# Choosing a bake time for a 2 µm roughness scan

A molten polystyrene film, 100 nm thick on a solid support at 400 K, starts flat and roughens by thermal motion. You want to scan 2 µm of it and find every wave up to that length with at least 95% of its equilibrium variance. Assume a viscosity of $10^6$ Pa s, uncertain by a factor of two. How long should the bake last?

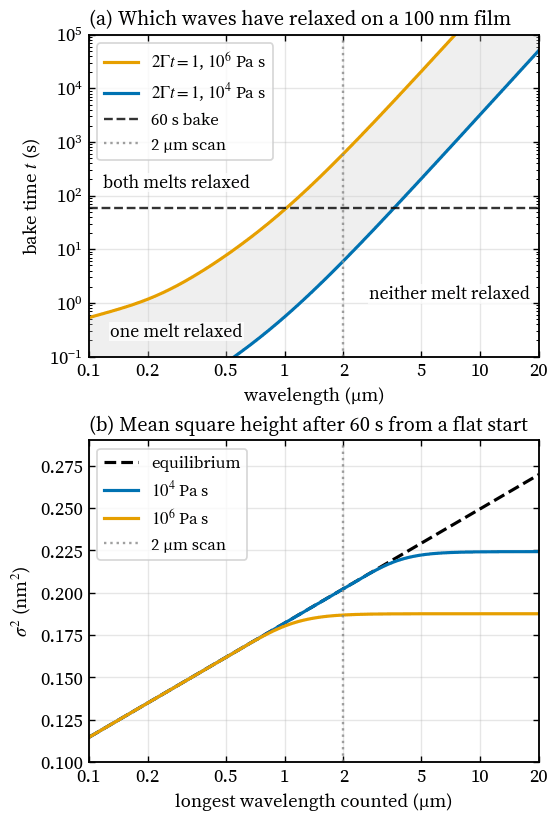

**The method.** The model gives each wave its equilibrium variance times $1-e^{-2\Gamma t}$, where $\Gamma$ is the decay rate of its amplitude and $t$ the bake time. It then adds all waves from 2 nm up to a sharp longest wavelength, here the scan width. The result is the mean square height $\sigma^2$.

**Set the time.** In panel (a), find where the orange curve meets the dotted line and read the time $\tau=1/(2\Gamma)$. Since $e^{-3}\approx0.05$, the slowest wave needs $3\tau$, about half an hour. Viscosity multiplies $\tau$ directly, so the uncertainty doubles this.

**Choice: 1 hour.** At the assumed viscosity the slowest wave then reaches $1-e^{-6}$, or 99.8%. At twice that viscosity it still reaches 95%.

**Spend the margin differently.** If the viscosity is right, the spare factor of two could buy a wider scan. Follow the orange curve upward from the dotted line until the time has doubled: the wavelength has grown by only about a fifth. Near here $\tau$ rises almost as the fourth power of wavelength, because the support hinders the flow under long waves.

**Why not judge by $\sigma^2$?** Panel (b) shows a 60 s bake. On the dotted line, compare orange with the black dashed equilibrium: less than a tenth of $\sigma^2$ is missing. Yet 60 s is only about $0.1\tau$ for the 2 µm wave, which has gained roughly 10% of its variance. The many shorter waves fill the sum early and hide the unfinished long ones. A target set on total roughness would therefore accept a much shorter bake than one set on every wave.